# Film force and zero-strain plane from a bent chromium-on-glass plate

## Readings and unknowns

I treat a model mask blank: a chromium film of thickness $h_f$ = 50 nm on one face of a free glass plate of thickness $h_s$ = 0.5 mm. I want three quantities from its deformation: the film force per width $f=\sigma_f h_f$, the mean film stress $\sigma_f$, and the depth $d_0$ below the film interface at which the glass is unstrained.

The readings below are made up for this exercise and rounded as data are. Each is the change between the bare and the coated plate, and I attribute it to the film force alone. The slope $\theta=dw/dx$ belongs to the height $w$ of the film side, counted positive along its outward normal.

| $x$ (mm) | $\theta$ (µrad) |
|---:|---:|
| -20 | -259 |
| -10 | -127 |
| 0 | 4 |
| 10 | 139 |
| 20 | 271 |

A second reading is the in-plane strain of the uncoated back face, $e_b$ = 2.24 × 10⁻⁶, positive for extension.

All uncertainties are standard uncertainties of independent errors:

- each slope: $u_\theta$ = 2 µrad;
- back-face strain: $u_e$ = 0.06 × 10⁻⁶;
- plate thickness: $u_h$ = 0.005 mm;
- film thickness: $u_t$ = 1 nm.

For the glass I use an assumed biaxial modulus $M_s=E_s/(1-\nu_s)$ of 88 GPa, with an assumed uncertainty $u_M$ of 3 GPa. The force and stress below are therefore results for this model plate.

## Forward model

The glass is homogeneous, isotropic and linearly elastic. Its strain is equal in all in-plane directions and varies linearly with the depth $d$ below the film interface:

$$\varepsilon(d)=a+\kappa d .$$

I count $\kappa$ positive when the film side is concave. The film force acts at the interface, $d=0$, and stays fixed while the plate relaxes; $f>0$ means tension.

The stress in each in-plane direction is $M_s\varepsilon$, so the two directions together store the energy density $M_s\varepsilon^2$. A strain $a$ at the interface changes the film's energy per area by $2fa$. The total per area is

$$V=M_s\int_0^{h_s}(a+\kappa d)^2\,dd+2fa
=M_s\left(a^2h_s+a\kappa h_s^2+\frac{\kappa^2h_s^3}{3}\right)+2fa .$$

Setting both derivatives to zero gives

$$\frac{\partial V}{\partial\kappa}=M_s\left(ah_s^2+\frac{2\kappa h_s^3}{3}\right)=0
\quad\Rightarrow\quad a=-\frac{2}{3}\kappa h_s,$$

$$\frac{\partial V}{\partial a}=M_s\left(2ah_s+\kappa h_s^2\right)+2f=0
\quad\Rightarrow\quad \kappa=\frac{6f}{M_sh_s^2}.$$

The second derivative $\partial^2V/\partial a^2=2M_sh_s$ is positive, and the determinant of the second derivatives is $M_s^2h_s^4/3$, also positive. The stationary point is thus the minimum. The strain vanishes where $a+\kappa d_0=0$, so

$$d_0=\frac{2h_s}{3}.$$

This plane lies $h_s/6$ beyond the midplane, seen from the film. The offset comes from the net compression of the glass: integrating its stress over the thickness gives $-f$, which balances the film.

At the back face the model predicts

$$e_b=a+\kappa h_s=\frac{\kappa h_s}{3}=\frac{2f}{M_sh_s}.$$

Both observables contain $f$ and $M_s$ only as the ratio $f/M_s$. Multiplying both by the same factor leaves every reading unchanged, so I cannot infer the modulus from these data. It has to enter as an input.

## Inversion for force and stress

For small slopes $\theta=\theta_0+\kappa x$, where $\theta_0$ is a tilt between the two mountings. The positions sum to zero, so the least-squares equations for tilt and curvature separate:

$$\theta_0=\frac{1}{5}\sum_i\theta_i,\qquad
\kappa=\frac{\sum_i x_i\theta_i}{\sum_i x_i^2}.$$

I get a tilt of 5.6 µrad and $\kappa$ = 0.01326 m⁻¹, a radius of 75.4 m. Every residual is smaller than $u_\theta$. The positive sign says that the film side is concave, hence that the film is in tension.

Solving the curvature relation for the force,

$$f=\frac{M_sh_s^2\kappa}{6},\qquad
\sigma_f=\frac{M_sh_s^2\kappa}{6h_f},$$

I find $f$ = 48.6 N/m and $\sigma_f$ = 972 MPa.

## How the errors carry through

The fitted curvature is a weighted sum of the slopes with weights $x_i/\sum_jx_j^2$. For independent slope errors of equal size the variances add:

$$u_\kappa^2=u_\theta^2\,\frac{\sum_ix_i^2}{\left(\sum_jx_j^2\right)^2}
\quad\Rightarrow\quad u_\kappa=\frac{u_\theta}{\sqrt{\sum_ix_i^2}} .$$

This is 0.00006 m⁻¹. To first order in the errors, the logarithm of the stress formula gives

$$\frac{\delta\sigma_f}{\sigma_f}=\frac{\delta\kappa}{\kappa}+\frac{\delta M_s}{M_s}+2\frac{\delta h_s}{h_s}-\frac{\delta h_f}{h_f}.$$

Squaring and averaging removes the cross terms, because the errors are independent:

$$\left(\frac{u_\sigma}{\sigma_f}\right)^2=
\left(\frac{u_\kappa}{\kappa}\right)^2+\left(\frac{u_M}{M_s}\right)^2+
\left(\frac{2u_h}{h_s}\right)^2+\left(\frac{u_t}{h_f}\right)^2 .$$

| Source | Contribution to $u_\sigma/\sigma_f$ (%) |
|---|---:|
| curvature | 0.48 |
| modulus | 3.4 |
| plate thickness | 2.0 |
| film thickness | 2.0 |
| combined | 4.5 |

The force does not contain $h_f$, so its relative uncertainty lacks the last term. It is 4.0 %.

The modulus supplies more than half of the stress variance. With perfect slope readings the combined figure would still be 4.43 %, against 4.46 % now. A better modulus would help more than a better slope scan.

## Inversion for the zero-strain plane

I now infer $d_0$ without using the energy minimum. Linear strain alone requires $e_b=\kappa(h_s-d_0)$, so

$$d_0=h_s-\frac{e_b}{\kappa}.$$

The readings give $d_0$ = 0.3311 mm. Its first-order uncertainty follows from the three partial derivatives:

$$u_d^2=u_h^2+\left(\frac{u_e}{\kappa}\right)^2+\left(\frac{e_bu_\kappa}{\kappa^2}\right)^2,$$

which yields $u_d$ = 0.0068 mm. The modulus has dropped out.

To compare with the predicted depth I must not treat $d_0$ and $2h_s/3$ as independent, since both contain the same thickness error. I form the difference first:

$$\Delta=d_0-\frac{2h_s}{3}=\frac{h_s}{3}-\frac{e_b}{\kappa},\qquad
u_\Delta^2=\left(\frac{u_h}{3}\right)^2+\left(\frac{u_e}{\kappa}\right)^2+\left(\frac{e_bu_\kappa}{\kappa^2}\right)^2 .$$

The result is $\Delta$ = -0.0023 mm with $u_\Delta$ = 0.0049 mm. The difference is smaller than its uncertainty, so the readings agree with the predicted plane.

The same procedure tests the midplane as a rival. The difference $d_0-h_s/2=h_s/2-e_b/\kappa$ is 0.0811 mm, and its thickness term is $u_h/2$, which gives an uncertainty of 0.0052 mm. The difference exceeds ten times this uncertainty. The readings therefore reject a zero-strain plane at mid-thickness.

Which zero-strain plane fits the back-face reading? The plot shows the strain through the glass for the two candidate planes, both with the fitted curvature $\kappa$ = 0.01326 m⁻¹ and the thickness $h_s$ = 0.5 mm. The measured $e_b$ lies close to the line that crosses zero at $2h_s/3$ and well below the one that crosses at mid-thickness.

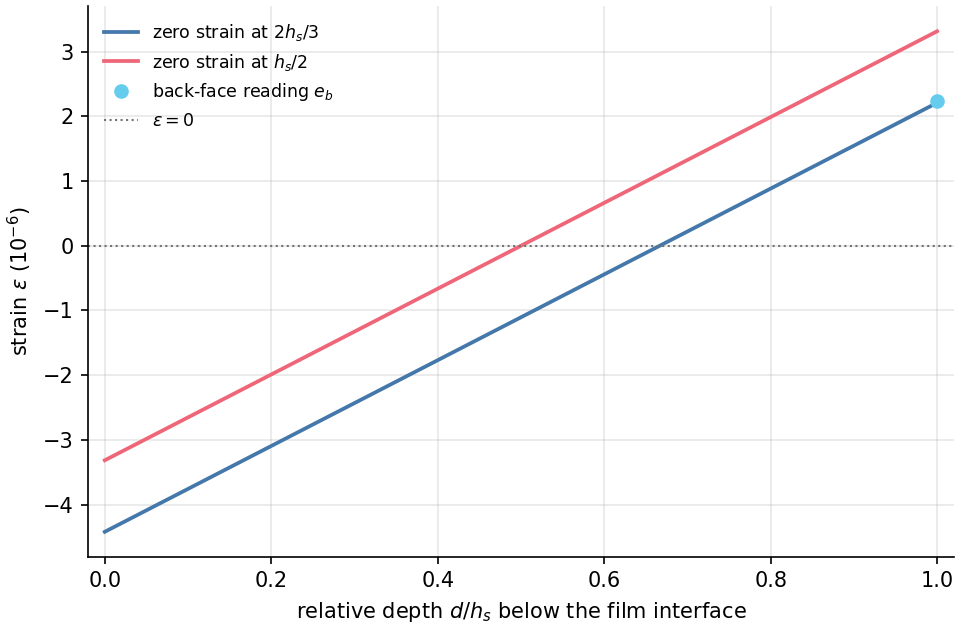

## Inferred values

| Quantity | Value | Standard uncertainty |
|---|---:|---:|
| $f$ (N/m) | 48.6 | 1.9 |
| $\sigma_f$ (MPa) | 972 | 43 |
| $d_0$ (mm) | 0.331 | 0.007 |

The first two rows rest on the assumed modulus; the third rests on the linear strain profile, the plate thickness and the two kinds of reading.